Appendix. Hole barrier and ideality factor of a fully depleted Schottky-p-n diode in a one-amplitude model

A.1 Premises and conventions

A planar n-type layer of thickness d, permittivity ε and uniform donor density N lies between p⁺ material at x = 0 and a metal at x = d. The elementary charge is q > 0. Full depletion means that all donors are ionised and that mobile carriers are left out of the space charge of the layer. The p⁺ material and the metal are taken as equipotentials. The electrostatic potential φ, measured from the p⁺ side, then obeys

∂²φ/∂x² = −qN/ε,   φ(0) = 0,   φ(d) = U.   (A1)

Here U is the metal potential minus the p⁺ potential, each taken at its boundary with the layer. A hole has potential energy qφ(x), and the valence band edge is E_v(x) = E_v(0) − qφ(x).

At the two boundaries the band edge is taken to lie at fixed energies Δ_P and Δ_M below the Fermi levels of the p⁺ material and the metal, respectively. The bias V is positive in the forward direction, with the p⁺ side positive, and raises the Fermi level of the metal by qV relative to that of the p⁺ material. Hence

U = U₀ − V,   U₀ = (Δ_M − Δ_P)/q.   (A2)

Let Φ be the maximum of φ, so that qΦ is the hole barrier from the p⁺ side. The current is taken to be thermionic emission of holes over this maximum, with Boltzmann statistics at temperature T and a prefactor independent of bias. The flux from the p⁺ side is proportional to exp[−(Δ_P + qΦ)/kT], where k is the Boltzmann constant. The opposing flux crosses the same maximum from a reservoir whose Fermi level differs by qV. The net current density is therefore

J = J₀ exp(−qΦ/kT) [1 − exp(−qV/kT)],   (A3)

with constant J₀. The ideality factor n is defined by the local logarithmic slope of J after the last bracket has been divided out:

1/n = (kT/q) ∂/∂V ln{J/[1 − exp(−qV/kT)]} = −∂Φ/∂V = ∂Φ/∂U.   (A4)

A.2 One basis function

Introduce ξ = x/d and the voltage

V₀ = qNd²/(2ε).

With primes for derivatives in ξ, (A1) reads φ″ = −2V₀. This is the condition for the functional

G[φ] = ∫₀¹ (φ′²/2 − 2V₀φ) dξ   (A5)

to be stationary at fixed end values. The straight line Uξ meets the boundary conditions but has no isolated interior maximum, so at least one further function is needed to form a hump. The model takes a single one, with amplitude a:

φ = Uξ + aξ(1 − ξ).   (A6)

The function ξ(1 − ξ) has integral 1/6. Its derivative 1 − 2ξ has integral 0 and mean square 1/3. Insertion into (A5) gives

G = U²/2 − V₀U + a²/6 − V₀a/3,

and ∂G/∂a = (a − V₀)/3 vanishes at

a = V₀.   (A7)

The amplitude is independent of bias: the donors fix the hump, and the bias tilts the line on which it stands.

To see whether a larger basis changes this solution, add any smooth function η(ξ) that vanishes at both ends. An integration by parts gives

G[φ + η] − G[φ] = −∫₀¹ (φ″ + 2V₀) η dξ + ½ ∫₀¹ η′² dξ.

For a = V₀ the first integral vanishes, because φ″ = −2V₀. The second is positive for every nonzero η. Each additional basis function thus receives zero amplitude, and the one-amplitude model is the exact solution of (A1).

A.3 Barrier and ideality in closed form

Completing the square in (A6) with a = V₀ gives

φ = (V₀ + U)²/(4V₀) − V₀(ξ − ξₘ)²,   ξₘ = (V₀ + U)/(2V₀).   (A8)

The maximum, at xₘ = ξₘd, lies inside the layer for |U| < V₀. In this window (A8) and (A4) yield

Φ = (V₀ + U)²/(4V₀),   n = 2V₀/(V₀ + U).   (A9)

The host enters through ε alone, so (A9) applies to a diamond Schottky-p-n diode and to a silicon camel diode under the same premises.

As U approaches V₀, the maximum reaches the metal and n tends to 1. At U = 0 it lies in the mid-plane, with Φ = V₀/4 and n = 2. As U approaches −V₀, it reaches the p⁺ boundary, the barrier vanishes and n diverges.

Let Φ₀ and n₀ be the values at zero bias, with |U₀| < V₀. Substituting (A2) into (A9) gives

Φ = Φ₀ − V/n₀ + V²/(4V₀),   1/n = 1/n₀ − V/(2V₀).   (A10)

The current (A3) is therefore smaller than its extrapolation with constant ideality n₀ by the factor exp[qV²/(4V₀kT)].

The shape of the basis function matters. A model with one lattice site in the mid-plane replaces the hump in (A6) by the triangle 2b min(ξ, 1 − ξ), of height b. Then G = U²/2 − V₀U + 2b² − V₀b, which is least at b = V₀/4. For |U| < V₀/2 the maximum sits on the site, and

Φ_site = V₀/4 + U/2,   n_site = 2.   (A11)

This is the tangent to (A9) at U = 0, and Φ − Φ_site = U²/(4V₀). The quadratic term of the barrier, and with it the bias dependence of n, comes from the motion of the maximum.

A.4 Numbers for a silicon camel-type diode

Take d = 40 nm, N = 1.0 × 10¹⁸ cm⁻³ and T = 300 K. The static relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute), which gives V₀ = 1.237 V. The zero-bias potential difference is an assumed parameter, U₀ = 0.3 V, and the results that depend on it are those of the model.

The window |U| < V₀ corresponds to biases from −0.937 V to 1.54 V. Equations (A8), (A9) and (A11) give the following values.

V (V)    U (V)    xₘ (nm)    Φ (V)    n    Φ_site (V)
-0.20    0.50    28.1    0.610    1.42    0.559
0    0.30    24.8    0.478    1.61    0.459
0.20    0.10    21.6    0.361    1.85    0.359
0.40    -0.10    18.4    0.261    2.18    0.259
0.60    -0.30    15.2    0.178    2.64    0.159

Forward bias moves the maximum toward the p⁺ side at the rate d/(2V₀) = 16.2 nm per volt, and n passes through 2 at V = U₀. At V = 0.4 V the barrier has fallen by 0.216 V from its zero-bias value. Extrapolation with constant n₀ would give a fall of 0.248 V and a current larger by a factor of 3.49.

The exact barrier bends upward from both straight lines in the plot of Φ against bias, drawn for V₀ = 1.237 V and U₀ = 0.3 V. The extrapolation with constant n₀ touches it at zero bias, and the one-site result (A11) touches it at V = U₀, where the maximum lies in the mid-plane. The slope of the exact curve is −1/n, so its flattening under forward bias is the rise of the ideality factor.

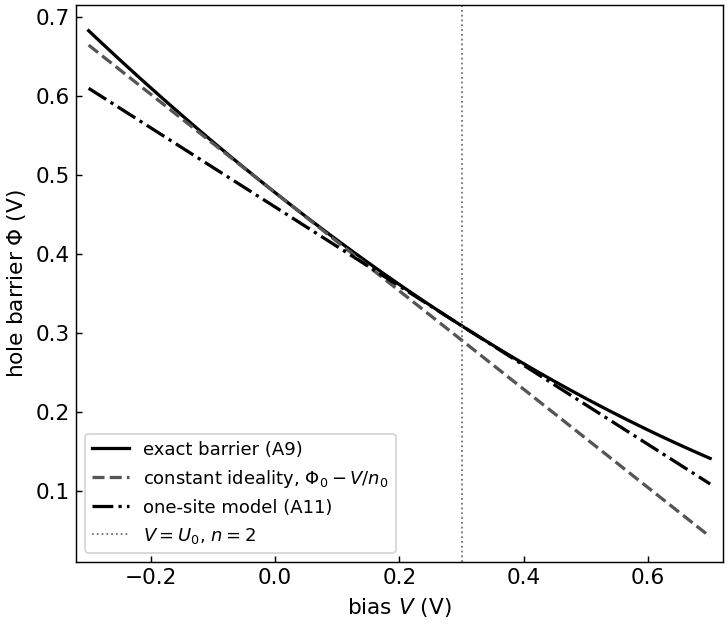

A.5 Comparison with the general statement

Keep the other premises, but allow any continuous donor profile N_D(x) that is positive inside the layer. Poisson's equation is linear, so φ = Ux/d + ψ(x), where ψ vanishes at both ends and does not depend on U. The potential is strictly concave and has at most one interior maximum. Where that maximum exists, ∂φ/∂x vanishes there, and its displacement makes no first-order contribution to Φ. Thus ∂Φ/∂U = xₘ/d, or

n = d/xₘ.   (A12)

Multiply Poisson's equation by x and integrate from 0 to xₘ; then multiply it by d − x and integrate from xₘ to d. Integration by parts, with zero field at xₘ, gives

Φ = (q/ε) ∫ x N_D(x) dx   (from 0 to xₘ),
Φ − U = (q/ε) ∫ (d − x) N_D(x) dx   (from xₘ to d).   (A13)

For N_D = N these become Φ = V₀ξₘ² and Φ − U = V₀(1 − ξₘ)². Their difference is U = V₀(2ξₘ − 1), which is the position found in (A8). The general relations (A12) and (A13), derived without a basis, therefore reproduce both formulas (A9) throughout |U| < V₀. They also give the bias-independent product n²Φ = V₀ for the uniform layer.

For contrast, distribute the same number of donors as N_D = 2Nx/d. Equations (A12) and (A13) then give

ξₘ² = 1/3 + U/(2V₀),   Φ = (4/3)V₀ξₘ³,   n = 1/ξₘ,

for −2V₀/3 < U < 4V₀/3. With the parameters of Section A.4 at zero bias, Φ = 0.506 V and n = 1.48. The one-amplitude model still returns a = V₀, because the two profiles differ by a function that is odd about the mid-plane while ξ(1 − ξ) is even. It thus keeps the uniform-layer values Φ = 0.478 V and n = 1.61. The relation n = d/xₘ holds for both profiles, whereas the closed forms (A9) rest on the uniform doping that makes the potential a parabola.